# Where does the multistructural torsional anharmonicity factor come from?

## Question

I am setting up a transition-state-theory calculation for a chain molecule such as n-pentane, and I want a partition function that includes all the conformers of its two inner C–C torsions. For a single torsion I have the formula

$$Q=\sum_j Q_{\mathrm{rot},j}\,Q_{\mathrm{HO},j}\,e^{-U_j/k_BT}f_j,\qquad f_j=\sqrt{\frac{\pi W_j}{k_BT}}\;e^{-W_j/2k_BT}\,\mathrm I_0\!\left(\frac{W_j}{2k_BT}\right),$$

with $W_j=2I_j\omega_j^2/M_j^2$, where $M_j$ is a "local periodicity" of conformer $j$.

How is this derived, and why does a Bessel function appear? Under what condition does it give harmonic oscillators at low temperature and a free rotor at high temperature? And what should I take for $M_j$ and $W_j$ when two torsions are coupled and the wells are unevenly spaced?

## Answer

The factor $f_j$ is the ratio of two classical partition functions: that of one period of a cosine well, and that of the parabola with the same curvature. The number $M_j$ fixes how much of the space of torsion angles belongs to well $j$. If the rotational, stiff-mode and inertia factors are the same for all wells, the free rotor is recovered at high temperature when these shares add up to the whole space. If those factors differ, it is recovered in that limit by setting each share equal to the volume of the region assigned to that well.

### 1. Premises and notation

Write $\beta=1/k_BT$.

1. The molecule belongs to an ideal gas and moves on one potential-energy surface. It has $t$ torsion angles $\phi_1,\dots,\phi_t$, each of period $2\pi$, so the angle space is a torus of volume $(2\pi)^t$. The minima on this torus are the *structures* $j$. Structure $j$ lies at an energy $U_j$ above the lowest one, $U_1=0$, and has a positive-definite Hessian $K_j$ with respect to the angles.

2. The atoms are labelled and every minimum on the torus is counted. Indistinguishable arrangements are removed by one symmetry number $\sigma$, common to all structures.

3. Within each well, overall rotation, the torsions and the remaining "stiff" vibrations separate. Rotation is that of a classical rigid body, with partition function $Q_{\mathrm{rot},j}$, which contains the factor $1/\sigma$. The stiff vibrations are harmonic, with partition function $q_j^{\mathrm s}$. The torsional kinetic energy is $\tfrac12\dot\phi^{\mathsf T}D_j\dot\phi$, where the inertia matrix $D_j$ is positive definite and constant within the well. Vibrational energies are measured from the bottom of the well.

4. Along each principal axis of $K_j$, the well is represented by one period of a cosine with the same curvature. The period is $2\pi/M_j$ for all axes of that well.

5. The quantum partition function of a well is its quantum harmonic partition function multiplied by the *classical* ratio of anharmonic to harmonic partition functions. This is the Pitzer–Gwinn approximation.

Premises 3–5 define the model, and the results below hold within it.

### 2. The local-harmonic sum

For a small displacement $x=\phi-\phi^{(j)}$ from minimum $j$, the equation of motion is $D_j\ddot x=-K_jx$. The torsional frequencies $\omega_{j\eta}$, with $\eta=1,\dots,t$, therefore satisfy

$$\det(K_j-\omega^2D_j)=0,\qquad \prod_\eta\omega_{j\eta}^2=\frac{\det K_j}{\det D_j}. \tag{1}$$

The second relation holds because the $\omega_{j\eta}^2$ are the eigenvalues of $D_j^{-1}K_j$. Summing over the levels $(n+\tfrac12)\hbar\omega$ of each mode, and then over the structures, gives the local-harmonic partition function:

$$Q_{\mathrm{HO},j}=q_j^{\mathrm s}\prod_\eta\frac1{2\sinh(\beta\hbar\omega_{j\eta}/2)},\qquad Q_{\mathrm{LH}}=\sum_jQ_{\mathrm{rot},j}\,Q_{\mathrm{HO},j}\,e^{-\beta U_j}. \tag{2}$$

Premise 5 calls for the classical limit of the torsional product. Replacing each hyperbolic sine by its argument and using (1), we get

$$q_j^{\mathrm h}=\prod_\eta\frac1{\beta\hbar\omega_{j\eta}}=\frac1{(\beta\hbar)^t}\sqrt{\frac{\det D_j}{\det K_j}}. \tag{3}$$

### 3. One torsion

For $t=1$, $D_j$ is a moment of inertia $I_j$ and $K_j=I_j\omega_j^2$. Drop the index $j$ for the moment. By premise 4, the potential measured from the bottom of the well is

$$V(x)=\frac W2\,(1-\cos Mx),\qquad -\frac\pi M\le x\le\frac\pi M .$$

It rises to $W$ at both ends of the interval. Since a single period is used, $M$ need not be an integer. Matching the curvature $V''(0)=WM^2/2$ to $I\omega^2$ fixes the barrier:

$$W=\frac{2I\omega^2}{M^2}. \tag{4}$$

The classical partition function of this well is the phase-space integral

$$q^{\cos}=\frac1h\int_{-\infty}^{\infty}e^{-\beta p^2/2I}\,dp\int_{-\pi/M}^{\pi/M}e^{-\beta V(x)}\,dx .$$

The momentum integral is a Gaussian and equals $\sqrt{2\pi I/\beta}$. In the angle integral put $\vartheta=Mx$ and $z=\beta W/2$:

$$\int_{-\pi/M}^{\pi/M}e^{-\beta V}dx=\frac{e^{-z}}M\int_{-\pi}^{\pi}e^{z\cos\vartheta}\,d\vartheta=\frac{2\pi}M\,e^{-z}\,\mathrm I_0(z). \tag{5}$$

The last step is the integral representation of the modified Bessel function $\mathrm I_0$, which is the average of $e^{z\cos\vartheta}$ over one period.

Now divide by $q^{\mathrm h}=1/\beta\hbar\omega$ and use $h=2\pi\hbar$:

$$\frac{q^{\cos}}{q^{\mathrm h}}=\frac{\beta\hbar\omega}{2\pi\hbar}\sqrt{\frac{2\pi I}\beta}\;\frac{2\pi}M\,e^{-z}\,\mathrm I_0(z)=\sqrt{\frac{2\pi\beta I\omega^2}{M^2}}\;e^{-z}\,\mathrm I_0(z).$$

By (4), $\beta I\omega^2/M^2=z$. The ratio is thus a function of one variable:

$$f(z)=\sqrt{2\pi z}\;e^{-z}\,\mathrm I_0(z),\qquad z=\frac W{2k_BT}. \tag{6}$$

This is the $f_j$ of the question. By premise 5 it multiplies the $j$th term of $Q_{\mathrm{LH}}$, which gives your formula.

### 4. Coupled torsions

The matrix $K_j$ is symmetric, so an orthogonal change of variables $y=O_j^{\mathsf T}x$ diagonalises it. Call its eigenvalues $\kappa_{j\eta}$. An orthogonal transformation preserves volume, so a region has the same size in $y$ as in the original angles. Premise 4 now reads

$$V=\sum_\eta\frac{W_{j\eta}}2\,(1-\cos M_jy_\eta),\qquad W_{j\eta}=\frac{2\kappa_{j\eta}}{M_j^2}, \tag{7}$$

with $|y_\eta|\le\pi/M_j$. This potential has the Hessian $K_j$ at its minimum, off-diagonal elements included. Its domain is a cube of volume

$$\Omega_j=\left(\frac{2\pi}{M_j}\right)^t. \tag{8}$$

The kinetic energy in terms of the momenta is $\tfrac12p^{\mathsf T}D_j^{-1}p$, and the Gaussian integral over them gives $(2\pi/\beta)^{t/2}\sqrt{\det D_j}$. The angle integral splits into $t$ copies of (5). With $z_{j\eta}=\beta W_{j\eta}/2$,

$$q_j^{\cos}=\left(\frac{2\pi}{\beta h^2}\right)^{t/2}\sqrt{\det D_j}\;\Omega_j\prod_\eta e^{-z_{j\eta}}\,\mathrm I_0(z_{j\eta}). \tag{9}$$

On division by (3) the inertia matrix cancels. Using $\det K_j=\prod_\eta\kappa_{j\eta}$ and $z_{j\eta}=\beta\kappa_{j\eta}/M_j^2$, we find

$$\frac{q_j^{\cos}}{q_j^{\mathrm h}}=\frac{(2\pi\beta)^{t/2}\sqrt{\det K_j}}{M_j^t}\prod_\eta e^{-z_{j\eta}}\,\mathrm I_0(z_{j\eta})=\prod_\eta f(z_{j\eta}).$$

Premise 5 then gives the general result:

$$\boxed{\,Q=\sum_jQ_{\mathrm{rot},j}\,Q_{\mathrm{HO},j}\,e^{-\beta U_j}\prod_{\eta=1}^t f\!\left(\frac{W_{j\eta}}{2k_BT}\right)} \tag{10}$$

For coupled torsions, the eigenvalues of the torsional Hessian take the place of $I\omega^2$ in the barriers. The frequencies in $Q_{\mathrm{HO},j}$ still come from (1).

### 5. Low temperature

Write $1-\cos\vartheta=2\sin^2(\vartheta/2)$ in (5) and substitute $s=\sqrt{2z}\,\sin(\vartheta/2)$, so that $d\vartheta=2\,ds/\sqrt{2z-s^2}$. Equation (6) becomes

$$f(z)=\frac1{\sqrt\pi}\int_{-\sqrt{2z}}^{\sqrt{2z}}\frac{e^{-s^2}}{\sqrt{1-s^2/2z}}\,ds .$$

For large $z$, Watson's lemma allows us to expand $(1-s^2/2z)^{-1/2}=1+s^2/4z+\dots$ and to extend the limits to infinity. The mean of $s^2$ with weight $e^{-s^2}/\sqrt\pi$ is $\tfrac12$, so

$$f=1+\frac1{8z}+O(z^{-2})=1+\frac{k_BT}{4W}+\dots \tag{11}$$

The correction is positive, in keeping with the cosine lying below its parabola.

Let $P_j$ be the fraction of $Q_{\mathrm{LH}}$ contributed by structure $j$. Then $Q/Q_{\mathrm{LH}}$ is the mean of $\prod_\eta f$ with the weights $P_j$:

$$\frac Q{Q_{\mathrm{LH}}}=1+\frac{k_BT}4\sum_jP_j\sum_\eta\frac1{W_{j\eta}}+O(T^2). \tag{12}$$

Hence $Q/Q_{\mathrm{LH}}\to1$ as $T\to0$, whatever positive values the $M_j$ have.

### 6. High temperature

Now let $k_BT$ be much larger than every $U_j$, $W_{j\eta}$ and torsional $\hbar\omega_{j\eta}$. For small $z$, $e^{-z}\,\mathrm I_0(z)=1-z+O(z^2)$, so $f\simeq\sqrt{2\pi z}$ tends to zero. This factor reduces the $T^t$ growth of (3) to $T^{t/2}$.

In this limit the torsional product in (2) tends to $q_j^{\mathrm h}$, and multiplication by $\prod_\eta f$ turns it into $q_j^{\cos}$. The factors $e^{-\beta U_j}$ and $e^{-z}\,\mathrm I_0(z)$ tend to 1, which leaves

$$Q\simeq\left(\frac{2\pi}{\beta h^2}\right)^{t/2}\sum_jG_j\,\Omega_j,\qquad G_j=Q_{\mathrm{rot},j}\,q_j^{\mathrm s}\sqrt{\det D_j}. \tag{13}$$

The torsional force constants have dropped out.

Suppose first that $G_j$ has the same value $G$ for all structures. For classical free rotors the potential is zero and the angle integral is the volume of the torus:

$$Q_{\mathrm{free}}=\left(\frac{2\pi}{\beta h^2}\right)^{t/2}G\,(2\pi)^t .$$

By (8), the ratio $Q/Q_{\mathrm{free}}$ tends to $\sum_jM_j^{-t}$. The free-rotor limit is therefore reached precisely when

$$\boxed{\,\sum_j\frac1{M_j^{\,t}}=1\,} \tag{14}$$

For one torsion this is $\sum_j1/M_j=1$, and for two it is $\sum_j1/M_j^2=1$. The sum runs over all the minima counted in premise 2.

If the $G_j$ differ, divide the torus into one region per structure, with $G_j$ constant in each as premise 3 requires. The free-rotor integral is then the sum of $G_j$ times the volume of region $j$, with the same prefactor. Equation (13) reproduces it when each $\Omega_j$ is set equal to the volume of its region, and that choice also satisfies (14).

### 7. Periodicities from Voronoi cells

We choose the regions as follows. Measure distance as the Euclidean distance in the angles, including periodic images, and assign each point of the torus to the nearest minimum. These Voronoi cells cover the torus and overlap in boundaries of zero volume. Taking $\Omega_j$ to be the volume of cell $j$, and

$$M_j=\frac{2\pi}{\Omega_j^{1/t}}, \tag{15}$$

satisfies (14) for any arrangement of the minima.

For $t=2$ each cell is a polygon bounded by perpendicular bisectors. Let $u$ and $w$ be the vectors from the minimum to two neighbours whose bisectors form consecutive edges, in counterclockwise order. The corner $c$ between those edges obeys $2c\cdot u=u^2$ and $2c\cdot w=w^2$. The quadrilateral with vertices $0,\ u/2,\ c,\ w/2$ has the signed area $(u\times c+c\times w)/4$, where $u\times w=u_1w_2-u_2w_1$. Solving for $c$ and adding the quadrilaterals around the cell gives

$$\Omega_j=\sum_{(u,w)}\frac{2u^2w^2-(u\cdot w)(u^2+w^2)}{8\,u\times w}. \tag{16}$$

### 8. The factor in the rate constant

Define the multistructural torsional anharmonicity factor by comparing $Q$ with the harmonic term of the lowest structure:

$$F=\frac Q{Q_{\mathrm{rot},1}\,Q_{\mathrm{HO},1}}=F_{\mathrm{LH}}\,\frac Q{Q_{\mathrm{LH}}},\qquad F_{\mathrm{LH}}=\frac{Q_{\mathrm{LH}}}{Q_{\mathrm{rot},1}\,Q_{\mathrm{HO},1}}. \tag{17}$$

Here $F_{\mathrm{LH}}$ accounts for the additional structures, and $Q/Q_{\mathrm{LH}}$ for the shape and finite width of their wells.

Conventional transition-state theory assumes equilibrated reactants, no recrossing and classical motion along the reaction coordinate. For a unimolecular reaction it gives $k=(k_BT/h)(Q^\ddagger/Q)\,e^{-\beta E^\ddagger}$, where $E^\ddagger$ is the potential energy of the lowest saddle point above the lowest minimum. If the reaction coordinate separates from the torsions, (10) applies to the saddle-point structures with that coordinate omitted. Then

$$k=k_1\,\frac{F^\ddagger}{F}, \tag{18}$$

where $k_1$ is the harmonic rate constant computed from the first term of each sum.

### 9. Illustration: a two-torsion model of n-pentane

Let $\phi_1$ and $\phi_2$ be the torsions about the two inner C–C bonds, with zero at the trans arrangement. Take the model surface

$$V=\sum_{i=1}^2\big[A(1-\cos\phi_i)+B(1-\cos3\phi_i)\big]-C\sin\phi_1\sin\phi_2 ,$$

with assumed values $A$ = 30 meV, $B$ = 60 meV and $C$ = 40 meV. Assume one inertia matrix for all structures, with diagonal elements 15 amu Å² and off-diagonal elements 5 amu Å². Assume also that $Q_{\mathrm{rot},j}$ and $q_j^{\mathrm s}$ are the same for all structures, with the methyl rotations counted among the stiff modes, so that both cancel in $F$. All the numbers below belong to this model.

**The structures.** The derivatives of $V$ are

$$\partial_1V=A\sin\phi_1+3B\sin3\phi_1-C\cos\phi_1\sin\phi_2,$$

$$K_{11}=A\cos\phi_1+9B\cos3\phi_1+C\sin\phi_1\sin\phi_2,\qquad K_{12}=-C\cos\phi_1\cos\phi_2,$$

and the others follow by exchanging the indices.

A stationary point needs $|\sin3\phi_i|\le r=(A+C)/3B$, and our parameters give $r<1$. This confines the stationary points to squares centred on multiples of $\pi/3$. In these squares $|9B\cos3\phi_i|\ge9B\sqrt{1-r^2}$, which exceeds the bound $A+2C$ on the remaining terms in a row of $K$. So $K$ is positive definite in the nine squares centred on multiples of $2\pi/3$, and has a negative diagonal element in the others. The gradient points outward on the edges of those nine squares, so each contains one minimum.

Exchanging the two angles, or reversing both signs, leaves $V$ unchanged. This groups the nine minima into four classes with $n$ members each, labelled by t (trans) and g (gauche). The tt minimum is at the origin. For the gauche–gauche minima, $\phi_1=\pm\phi_2=\phi$, and $\cos\phi$ is the negative root of

$$12B\cos^2\phi\mp C\cos\phi+A-3B=0 .$$

The tg minimum is found by solving $\partial_1V=\partial_2V=0$ numerically. The frequencies follow from (1):

| Class | $n$ | $(\phi_1,\phi_2)$ in degrees | $U_j$ (meV) | $\hbar\omega_{j\eta}$ (meV) |
|---|---|---|---|---|
| tt | 1 | (0, 0) | 0 | 10.5, 16.0 |
| tg | 4 | (117.0, 3.6) | 43.2 | 10.8, 14.8 |
| g⁺g⁺ | 2 | (115.4, 115.4) | 56.6 | 10.6, 15.2 |
| g⁺g⁻ | 2 | (119.0, −119.0) | 119.9 | 10.1, 14.5 |

**The cells.** Equations (16), (15) and (7) give the areas, periodicities and barriers:

| Class | $\Omega_j/4\pi^2$ | $M_j$ | $W_{j\eta}$ (meV) |
|---|---|---|---|
| tt | 0.1060 | 3.072 | 112, 129 |
| tg | 0.1099 | 3.017 | 113, 125 |
| g⁺g⁺ | 0.1086 | 3.035 | 117, 120 |
| g⁺g⁻ | 0.1187 | 2.903 | 115, 120 |

Over all nine minima, $\sum_j1/M_j^2$ = 1.000, as (14) requires for $t=2$, whereas $\sum_j1/M_j$ = 3.00.

**The factor.** Premise 4 can be tested on this surface. Since the inertia matrix is constant, the classical torsional partition function is a common prefactor times a configuration integral. For the full surface that integral is $Z=\iint e^{-\beta V}d\phi_1\,d\phi_2$, which we evaluate by numerical quadrature. By (9) and (3), its cosine and harmonic counterparts are

$$Z_{\cos}=\sum_j\Omega_j\,e^{-\beta U_j}\prod_\eta e^{-z_{j\eta}}\,\mathrm I_0(z_{j\eta}),\qquad Z_{\mathrm h}=\sum_j\frac{2\pi\,e^{-\beta U_j}}{\beta\sqrt{\det K_j}} .$$

The table lists the factors of (17) and these classical ratios. Its last row displays the approach of the model to the free rotor, for which $Z=4\pi^2$.

| $T$ (K) | $F_{\mathrm{LH}}$ | $Q/Q_{\mathrm{LH}}$ | $F$ | $Z_{\mathrm h}/Z$ | $Z_{\cos}/Z$ | $Z_{\cos}/4\pi^2$ |
|---|---|---|---|---|---|---|
| 100 | 1.03 | 1.040 | 1.07 | 0.965 | 1.004 | 0.0026 |
| 300 | 2.05 | 1.162 | 2.38 | 0.867 | 1.007 | 0.0172 |
| 1000 | 5.20 | 1.374 | 7.14 | 0.735 | 1.010 | 0.1723 |
| 3000 | 7.68 | 0.935 | 7.18 | 1.075 | 1.005 | 0.5197 |
| 30000 | 9.37 | 0.138 | 1.29 | 7.267 | 1.001 | 0.9336 |

The harmonic integral is too small by 26 % at 1000 K and too large by a factor of 7.3 at 30000 K. The largest deviation of the cosine-well integral from $Z$ at the five temperatures is 1.0 %.

The plot below shows $Z_{\cos}$ and $Z_{\mathrm h}$ of the model surface against temperature, together with the quadrature values of $Z$ at the five tabulated temperatures, all divided by $4\pi^2$. The two curves merge at low temperature, where the wells are nearly harmonic. At high temperature $Z_{\mathrm h}$ keeps growing in proportion to $T$, whereas $Z_{\cos}$ follows the points and levels off towards the free-rotor value, as (14) ensures.

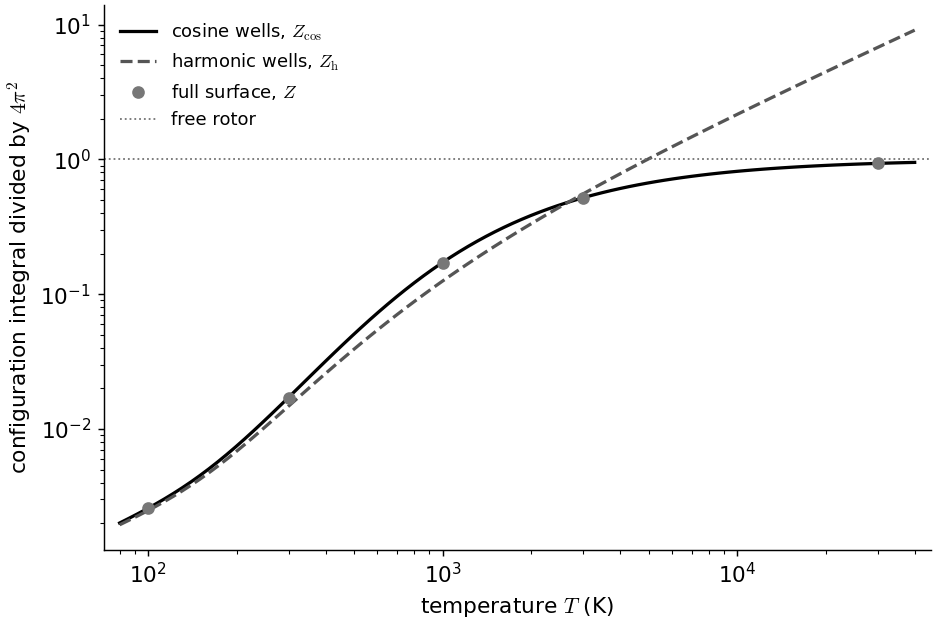

At 300 K, the eight additional structures multiply the partition function of the tt structure by 2.05, and the cosine shape of the wells multiplies it by a further 1.16. The multistructural torsional anharmonicity factor of the model at that temperature is $F$ = 2.38.